\section*{Interval rule, total width and centre of gravity of a hyperfine multiplet}

\subsection*{Premises and notation}

A free atom, in no external field, occupies an electronic level of angular momentum $J$, and its nucleus has spin $I$. Both $I$ and $J$ are at least $\tfrac12$. Angular momenta are measured in units of $\hbar$, so that $\mathbf J^2$ has the eigenvalue $J(J+1)$ and $[J_x,J_y]=\mathrm{i}J_z$, and likewise for $\mathbf I$. SI units are used, and the Bohr magneton $\mu_B$ and the nuclear magneton $\mu_N$ are positive. All problems rest on three premises.

\begin{enumerate}
\item The nucleus acts as a point magnetic dipole $\boldsymbol\mu_I=g_I\mu_N\mathbf I$, where $g_I$ carries the sign of the moment. No higher nuclear moment is included.
\item The coupling of this dipole to the electrons is small compared with the distance to other electronic levels. It is treated in first order, within the $(2I+1)(2J+1)$ states $|I M_I\rangle|J M_J\rangle$ of the level.
\item Energies are measured from the position that the level has without this coupling.
\end{enumerate}

The larger and the smaller of the two quantum numbers are written
\begin{equation}
p=\max(I,J),\qquad q=\min(I,J).
\end{equation}

\subsection*{Problem 1. The hyperfine operator}

The electrons produce at the nucleus a magnetic field $\mathbf B_e$, a vector operator that acts on the electronic variables and commutes with $\mathbf I$.

(a) Show that within the level the coupling $H=-\boldsymbol\mu_I\cdot\mathbf B_e$ takes the form $A\,\mathbf I\cdot\mathbf J$, and find $A$.

(b) Show that $\mathbf F=\mathbf I+\mathbf J$ commutes with this operator.

\paragraph{Solution.}
(a) By the Wigner--Eckart theorem, the matrix elements of a vector operator between the states of one level are proportional to those of $\mathbf J$, with one constant $\beta$ for all components and projections:
\begin{equation}
\langle J M_J'|\mathbf B_e|J M_J\rangle=\beta\,\langle J M_J'|\mathbf J|J M_J\rangle .
\end{equation}
Take the $z$ component with $M_J'=M_J=J$, and define $B_0=\langle JJ|B_{e,z}|JJ\rangle$. Then $\beta=B_0/J$. By premise 2 no other matrix elements are needed, so $\mathbf B_e$ may be replaced by $(B_0/J)\mathbf J$:
\begin{equation}\label{eq:H}
H=A\,\mathbf I\cdot\mathbf J,\qquad A=-\frac{g_I\mu_N B_0}{J}.
\end{equation}
The constant $A$ is an energy. It is positive when $g_I$ and $B_0$ have opposite signs.

(b) Every component of $\mathbf I$ commutes with every component of $\mathbf J$. The angular momentum commutation rules therefore give
\begin{equation}
[\mathbf I\cdot\mathbf J,J_z]=-\mathrm{i}(I_xJ_y-I_yJ_x),\qquad
[\mathbf I\cdot\mathbf J,I_z]=+\mathrm{i}(I_xJ_y-I_yJ_x).
\end{equation}
The two commutators cancel in the sum, so $[H,F_z]=0$. Cyclic exchange of the axes gives the same for $F_x$ and $F_y$. Hence $H$, $\mathbf F^2$ and $F_z$ have common eigenstates $|F M_F\rangle$.

\subsection*{Problem 2. The sublevels and their energies}

(a) List the allowed values of $F$ and verify that they account for all states of the level.

(b) Find the energy $E_F$ and the degeneracy of each sublevel.

\paragraph{Solution.}
(a) By the rule for adding two angular momenta, $F$ runs in unit steps from $F_{\min}=|I-J|=p-q$ to $F_{\max}=I+J=p+q$, and each value occurs once. It is convenient to write
\begin{equation}\label{eq:k}
F=p+k,\qquad k=-q,\,-q+1,\,\dots,\,q .
\end{equation}
The multiplet thus has $2q+1$ sublevels. The values of $k$ lie symmetrically about zero, whether $q$ is an integer or a half-integer, so every odd power of $k$ sums to zero. The number of states is
\begin{equation}\label{eq:count}
\sum_F(2F+1)=\sum_{k=-q}^{q}(2p+1+2k)=(2p+1)(2q+1)=(2I+1)(2J+1),
\end{equation}
which equals the number of product states.

(b) Squaring $\mathbf F=\mathbf I+\mathbf J$ gives
\begin{equation}
\mathbf I\cdot\mathbf J=\tfrac12\left(\mathbf F^2-\mathbf I^2-\mathbf J^2\right).
\end{equation}
The state $|F M_F\rangle$ is an eigenstate of all three operators on the right. With \eqref{eq:H},
\begin{equation}\label{eq:E}
E_F=\frac A2\,K,\qquad K=F(F+1)-I(I+1)-J(J+1).
\end{equation}
The energy does not depend on $M_F$, so each sublevel contains $2F+1$ degenerate states. The expression for $K$ is symmetric in $I$ and $J$, and $I(I+1)+J(J+1)$ may be replaced by $p(p+1)+q(q+1)$.

\subsection*{Problem 3. The interval rule}

Let $A\neq0$.

(a) Find the interval $\Delta_F=E_F-E_{F-1}$ between neighbouring sublevels.

(b) Determine the order of the sublevels in energy.

(c) Show how two successive intervals give $|A|$ and $F$.

\paragraph{Solution.}
(a) The terms in $I$ and $J$ are the same for both sublevels and drop out of the difference:
\begin{equation}\label{eq:interval}
\Delta_F=\frac A2\left[F(F+1)-(F-1)F\right]=AF,\qquad F=F_{\min}+1,\dots,F_{\max}.
\end{equation}
This is the Land\'e interval rule: the interval between two neighbouring sublevels is proportional to the larger of their two quantum numbers $F$.

(b) Every $F$ in \eqref{eq:interval} is at least 1, so all intervals have the sign of $A$ and the energy is monotonic in $F$. For $A>0$ the sublevel $F_{\min}$ is lowest, and the multiplet is called normal. For $A<0$ the sublevel $F_{\max}$ is lowest, and the multiplet is called inverted. In both cases the spacings widen towards $F_{\max}$.

(c) Two successive intervals exist when $q\ge1$. Applying \eqref{eq:interval} to each gives
\begin{equation}\label{eq:invert}
\frac{\Delta_F}{\Delta_{F-1}}=\frac{F}{F-1},\qquad
|A|=|\Delta_F|-|\Delta_{F-1}|,\qquad
F=\frac{|\Delta_F|}{|A|}.
\end{equation}
The ratio is independent of $A$. By (b), $A$ is positive if the spacings widen towards higher energy, and negative if they widen towards lower energy.

\subsection*{Problem 4. The total width}

(a) Find the energies of the two outermost sublevels and their separation $W$.

(b) Obtain $W$ again by adding the intervals.

(c) Check the result for $J=\tfrac12$.

\paragraph{Solution.}
(a) Since the energy is monotonic in $F$, the outermost sublevels are those with $F_{\max}$ and $F_{\min}$. For $F=p+q$ and $F=p-q$ respectively,
\begin{align}
K&=(p+q)(p+q+1)-p(p+1)-q(q+1)=2pq,\\
K&=(p-q)(p-q+1)-p(p+1)-q(q+1)=-2q(p+1).
\end{align}
The two energies are therefore
\begin{equation}\label{eq:ends}
E_{F_{\max}}=A\,pq=A\,IJ,\qquad E_{F_{\min}}=-A\,q(p+1).
\end{equation}
The total width is the magnitude of their difference, $W=|A|\,q(2p+1)$. In terms of $I$ and $J$,
\begin{equation}\label{eq:width}
W=\begin{cases}|A|\,I(2J+1), & J\ge I,\\[2pt] |A|\,J(2I+1), & J\le I.\end{cases}
\end{equation}
The two forms agree at $I=J$.

(b) There are $2q$ intervals, all of one sign. Their values of $F$ form an arithmetic progression from $p-q+1$ to $p+q$, with mean $p+\tfrac12$. Hence
\begin{equation}
W=|A|\sum_{F=p-q+1}^{p+q}F=|A|\cdot 2q\left(p+\tfrac12\right)=|A|\,q(2p+1),
\end{equation}
in agreement with (a).

(c) For $J=\tfrac12$ the condition $J\le I$ holds, and \eqref{eq:width} gives $W=|A|(I+\tfrac12)$. The multiplet consists of the two sublevels $F=I\pm\tfrac12$. Their single interval is $A(I+\tfrac12)$ by \eqref{eq:interval}, and its magnitude is the width, as required.

\subsection*{Problem 5. The centre of gravity}

The centre of gravity is the mean energy of all states of the multiplet,
\begin{equation}\label{eq:cgdef}
E_{\mathrm{cg}}=\frac{\sum_F(2F+1)E_F}{\sum_F(2F+1)}.
\end{equation}

(a) Show by a trace argument that $E_{\mathrm{cg}}=0$.

(b) Confirm this by summing over $F$ directly.

(c) Locate the centre of gravity relative to the outermost sublevels.

(d) Find the mean of the energies $E_F$ taken without the weights $2F+1$.

\paragraph{Solution.}
(a) In the basis $|F M_F\rangle$ the operator $H$ is diagonal and $E_F$ occurs $2F+1$ times, so the numerator of \eqref{eq:cgdef} is the trace of $H$. A trace does not depend on the basis, and it may be evaluated with the product states instead. With $I_\pm=I_x\pm\mathrm{i}I_y$ and $J_\pm=J_x\pm\mathrm{i}J_y$,
\begin{equation}
\mathbf I\cdot\mathbf J=I_zJ_z+\tfrac12\left(I_+J_-+I_-J_+\right).
\end{equation}
The ladder terms change $M_I$ and $M_J$ and have no diagonal elements. The projections run symmetrically about zero, so
\begin{equation}\label{eq:sumrule}
\sum_F(2F+1)E_F=\operatorname{Tr}H=A\Bigl(\sum_{M_I}M_I\Bigr)\Bigl(\sum_{M_J}M_J\Bigr)=0 .
\end{equation}
Thus $E_{\mathrm{cg}}=0$. By premise 3, the centre of gravity coincides with the position of the unsplit level.

(b) In terms of the index $k$ of \eqref{eq:k},
\begin{equation}\label{eq:Kk}
2F+1=(2p+1)+2k,\qquad K=(2p+1)k+k^2-q(q+1).
\end{equation}
The sum of $k^2$ is needed. The polynomial $f(k)=k(k+1)(2k+1)/6$ satisfies $f(k)-f(k-1)=k^2$ and $f(-q-1)=-f(q)$. The sum therefore telescopes, for integer and half-integer $q$ alike:
\begin{equation}\label{eq:k2}
\sum_{k=-q}^{q}k^2=f(q)-f(-q-1)=\tfrac13\,q(q+1)(2q+1).
\end{equation}
Multiply the two expressions in \eqref{eq:Kk} and drop the odd powers of $k$, which sum to zero. What remains is
\begin{equation}
\sum_F(2F+1)K=(2p+1)\sum_{k=-q}^{q}\left[3k^2-q(q+1)\right].
\end{equation}
By \eqref{eq:k2}, the term $3k^2$ sums to $q(q+1)(2q+1)$. The constant $q(q+1)$ is subtracted $2q+1$ times and cancels it, which confirms \eqref{eq:sumrule}.

(c) The two energies in \eqref{eq:ends} have opposite signs, so the centre of gravity lies between them. Dividing their magnitudes by $W=|A|\,q(2p+1)$ gives
\begin{equation}\label{eq:position}
\frac{|E_{F_{\max}}-E_{\mathrm{cg}}|}{W}=\frac{p}{2p+1},\qquad
\frac{|E_{F_{\min}}-E_{\mathrm{cg}}|}{W}=\frac{p+1}{2p+1}.
\end{equation}
For either sign of $A$, the centre of gravity is nearer to the sublevel $F_{\max}$ than to the sublevel $F_{\min}$.

(d) By \eqref{eq:k2} the mean of $k^2$ over the $2q+1$ sublevels is $q(q+1)/3$, and the mean of $k$ is zero. Then \eqref{eq:Kk} gives
\begin{equation}\label{eq:plain}
\frac{1}{2q+1}\sum_F E_F=\frac A2\left[\frac{q(q+1)}{3}-q(q+1)\right]=-\frac A3\,q(q+1).
\end{equation}
For $A\neq0$ the unweighted mean is displaced from the unsplit level. The weights $2F+1$ are needed to recover that level.

\subsection*{Problem 6. Analysing a multiplet}

A level with $J=\tfrac32$ is split into four sublevels. Made-up readings of their energies, divided by Planck's constant $h$ and counted upwards from the lowest sublevel, are 0, 120, 280 and 480 MHz. Find $A$, the values of $F$ and the nuclear spin. Check the width, and find the position of the unsplit level.

\paragraph{Solution.}
Four sublevels mean $2q+1=4$, so $q=\tfrac32=J$. The count thus shows that $I\ge\tfrac32$, and the intervals must supply the value of $I$.

From the bottom upwards the spacings are 120, 160 and 200 MHz. Each exceeds the one before by the same amount, as \eqref{eq:invert} requires. They widen towards higher energy, so $A$ is positive:
\begin{equation}
A/h=40\ \mathrm{MHz}.
\end{equation}
The largest interval divided by $A$ gives $F_{\max}=5$. The sublevels are therefore $F=2,3,4,5$ in ascending order, and $I=F_{\max}-J=\tfrac72$. The lowest value agrees with $F_{\min}=I-J=2$.

Since $J\le I$, the second line of \eqref{eq:width} applies. It gives $W=12\,A$, or $W/h=480$ MHz, which is the highest reading.

The weights are 5, 7, 9 and 11, with sum 32. The weighted mean of the readings is
\begin{equation}
\frac{5\cdot0+7\cdot120+9\cdot280+11\cdot480}{32}\ \mathrm{MHz}=270\ \mathrm{MHz}.
\end{equation}
By \eqref{eq:sumrule}, the unsplit level lies this far above the lowest sublevel. As a check, \eqref{eq:position} with $p=\tfrac72$ places it $\tfrac{9}{16}$ of the width above the sublevel $F_{\min}$, that is at 270 MHz.

\subsection*{Problem 7. The coupling constant of a model manganese atom}

Consider the level $3d^5\,4s^2\;{}^6S_{5/2}$ of $^{55}$Mn, with the given nuclear spin $I=\tfrac52$. Model it as a nonrelativistic state of definite total orbital angular momentum $L$ and total spin $S$, which may contain other configurations with the same $L$ and $S$. The field of the electrons at the nucleus is
\begin{equation}\label{eq:field}
\mathbf B_e=-\frac{\mu_0\mu_B}{4\pi}\sum_i\left[\frac{2\,\mathbf l_i}{r_i^3}
+g_s\frac{3(\mathbf s_i\cdot\mathbf n_i)\mathbf n_i-\mathbf s_i}{r_i^3}
+\frac{8\pi}{3}\,g_s\,\delta^3(\mathbf r_i)\,\mathbf s_i\right].
\end{equation}
Here $\mathbf l_i$, $\mathbf s_i$ and $\mathbf r_i=r_i\mathbf n_i$ are the orbital angular momentum, spin and position of electron $i$, and the second term is integrated over angles first. The electron spin $g$ factor is given the assumed value $g_s=2$.

(a) Show that the sextet of $3d^5\,4s^2$ has $L=0$ and $J=\tfrac52$.

(b) Express $A$ by the spin density at the nucleus, $Q=\rho_\uparrow(0)-\rho_\downarrow(0)$, where $\rho_\uparrow$ and $\rho_\downarrow$ are the number densities of electrons with spin up and spin down in the state $M_J=J$.

(c) Evaluate $A$ for the pure configuration, with both electrons of each closed $s$ subshell in the same spatial orbital. Then evaluate it for the assumed model parameters $g_I=1.4$ and $Q=-0.3\,a_0^{-3}$, where $a_0$ is the Bohr radius.

\paragraph{Solution.}
(a) Closed subshells carry no angular momentum. A sextet has $S=\tfrac52$, and its component $M_S=\tfrac52$ has all five $3d$ spins up. The Pauli principle then puts one electron into each of the orbitals $m_l=2,1,0,-1,-2$. There is a single such determinant, and it has $M_L=0$. Hence $L=0$ and $J=S=\tfrac52$, and the state $M_J=J$ is the state $M_S=S$.

(b) Rotate the positions of the electrons while leaving their spins fixed. Under this rotation the three terms of \eqref{eq:field} are tensors of rank 1, 2 and 0 respectively. By the Wigner--Eckart theorem, a tensor of nonzero rank has zero expectation value in a state with $L=0$. The orbital and spin-dipole terms therefore drop out, and the third term, the contact term, remains.

Each electron enters the contact term with $s_z=\pm\tfrac12$, so the expectation value of $\sum_i\delta^3(\mathbf r_i)s_{z,i}$ is $Q/2$. With \eqref{eq:H} and $J=\tfrac52$,
\begin{equation}\label{eq:contact}
B_0=-\tfrac13\,\mu_0g_s\mu_B\,Q,\qquad
A=\tfrac{2}{15}\,\mu_0\,g_s\mu_B\,g_I\mu_N\,Q .
\end{equation}
The electric field gradient of the electrons at the nucleus is also a tensor of rank 2 in their positions. A nuclear quadrupole moment would thus add no first-order energy to this model level, and \eqref{eq:E} would be unchanged.

(c) An orbital of angular momentum $l$ behaves as $r^l$ near the nucleus, so the $p$ and $d$ orbitals have zero density there. In the pure configuration each closed $s$ subshell contributes equally to $\rho_\uparrow(0)$ and $\rho_\downarrow(0)$. Then $Q=0$ and $A=0$, and the level is not split.

A splitting in this model therefore requires unequal densities of the two spin directions at the nucleus. The assumed negative $Q$ describes a spin density there that is opposite to the total spin. Equation \eqref{eq:contact} gives
\begin{equation}\label{eq:Avalue}
B_0=15.7\ \mathrm{T},\qquad A/h=-67.14\ \mathrm{MHz}.
\end{equation}
The constant is negative because $g_I$ and $B_0$ are both positive. These values, and the frequencies derived from them below, belong to the model and are not measured properties of manganese.

\subsection*{Problem 8. The hyperfine multiplet of $^{55}$Mn $3d^5\,4s^2\;{}^6S_{5/2}$}

Take $I=J=\tfrac52$ and the model constant \eqref{eq:Avalue}.

(a) Find all sublevels, their energies and their order.

(b) Find the intervals and the total width.

(c) Verify the sum rule \eqref{eq:sumrule}, and compare with the unweighted mean.

(d) Locate the centre of gravity within the multiplet.

\paragraph{Solution.}
(a) Here $p=q=\tfrac52$, so there are six sublevels, $F=0,1,\dots,5$. By \eqref{eq:count} they contain 36 states. Since $I(I+1)=J(J+1)=\tfrac{35}{4}$, equation \eqref{eq:E} becomes
\begin{equation}
E_F=\frac A2\left[F(F+1)-\frac{35}{2}\right].
\end{equation}
In the table, the first four columns follow from $I$, $J$ and the three premises for any nonzero $A$. The last column uses the model constant.

\begin{center}
\begin{tabular}{ccrrr}
\hline
$F$ & $2F+1$ & $E_F/A$ & $(2F+1)E_F/A$ & $E_F/h$ (MHz)\\
\hline
0 & 1 & $-35/4$ & $-8.75$ & $587.5$\\
1 & 3 & $-31/4$ & $-23.25$ & $520.4$\\
2 & 5 & $-23/4$ & $-28.75$ & $386.1$\\
3 & 7 & $-11/4$ & $-19.25$ & $184.6$\\
4 & 9 & $5/4$ & $11.25$ & $-83.9$\\
5 & 11 & $25/4$ & $68.75$ & $-419.6$\\
\hline
\end{tabular}
\end{center}

Because the model has $A<0$, its multiplet is inverted: $F=5$ is the lowest sublevel and $F=0$ the highest.

(b) By \eqref{eq:interval} the intervals are $\Delta_F=AF$ with $F=1,\dots,5$, so that
\begin{equation}
\Delta_1:\Delta_2:\Delta_3:\Delta_4:\Delta_5=1:2:3:4:5 .
\end{equation}
For the model, their magnitudes divided by $h$ are 67.1, 134.3, 201.4, 268.6 and 335.7 MHz, from the top of the multiplet downwards. Either line of \eqref{eq:width} gives
\begin{equation}
W=|A|\cdot\tfrac52\cdot6=15\,|A|,\qquad W/h=1007.1\ \mathrm{MHz}.
\end{equation}
The same factor follows from the sum of the intervals, $1+2+3+4+5=15$, and from the ends of the table, $\tfrac{25}{4}+\tfrac{35}{4}=15$. The interval between $F=5$ and $F=4$ takes up one third of the width.

(c) In the fourth column, the entries for $F=0$ to $3$ add up to $-80.00$, and those for $F=4$ and $5$ add up to $80.00$. The two parts cancel:
\begin{equation}
\sum_{F=0}^{5}(2F+1)E_F=0 .
\end{equation}
The unweighted mean of the third column is $-\tfrac{35}{12}$, in agreement with \eqref{eq:plain}. For the model, this mean lies 195.8 MHz above the centre of gravity.

(d) The energy changes sign between $F=4$ and $F=3$, so the centre of gravity lies between these two sublevels. By \eqref{eq:position} with $p=\tfrac52$, it is $\tfrac{5}{12}W$ from the sublevel $F=5$ and $\tfrac{7}{12}W$ from the sublevel $F=0$. In the model, the unsplit ${}^6S_{5/2}$ level therefore lies 419.6 MHz above the lowest sublevel, $F=5$, and 587.5 MHz below the highest, $F=0$.

The six sublevels fall along a parabola in ever larger steps, and only $F=4$ and $F=5$ lie below the centre of gravity. The figure shows $E_F/h$ against $F$ for $I=J=\tfrac52$ and the model value $A/h=-67.14$ MHz, with \eqref{eq:E} drawn for continuous $F$ to join the points. The two lowest sublevels balance the other four only through their larger weights $2F+1$; without these weights the mean lies 195.8 MHz higher.

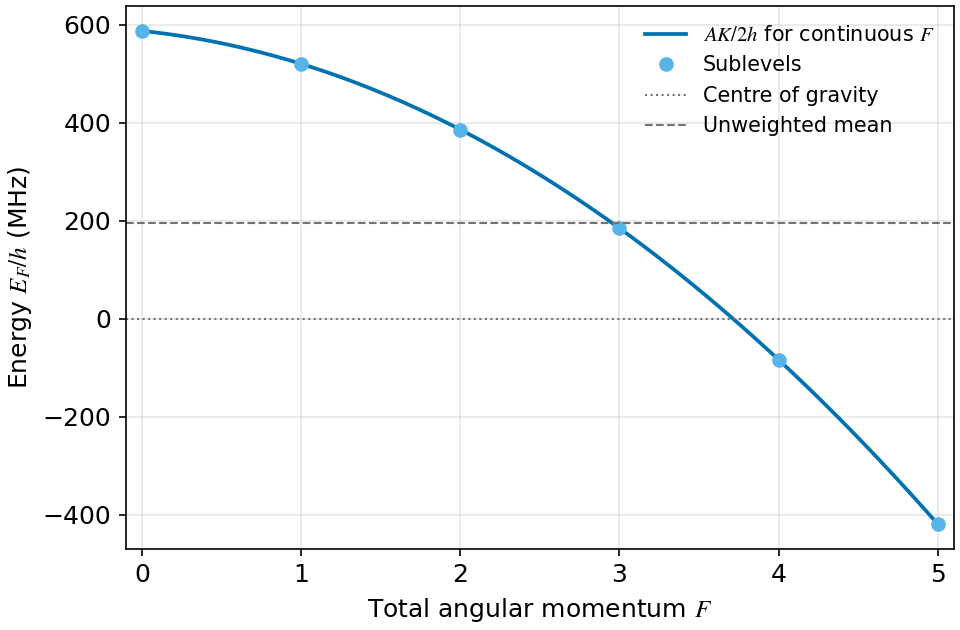

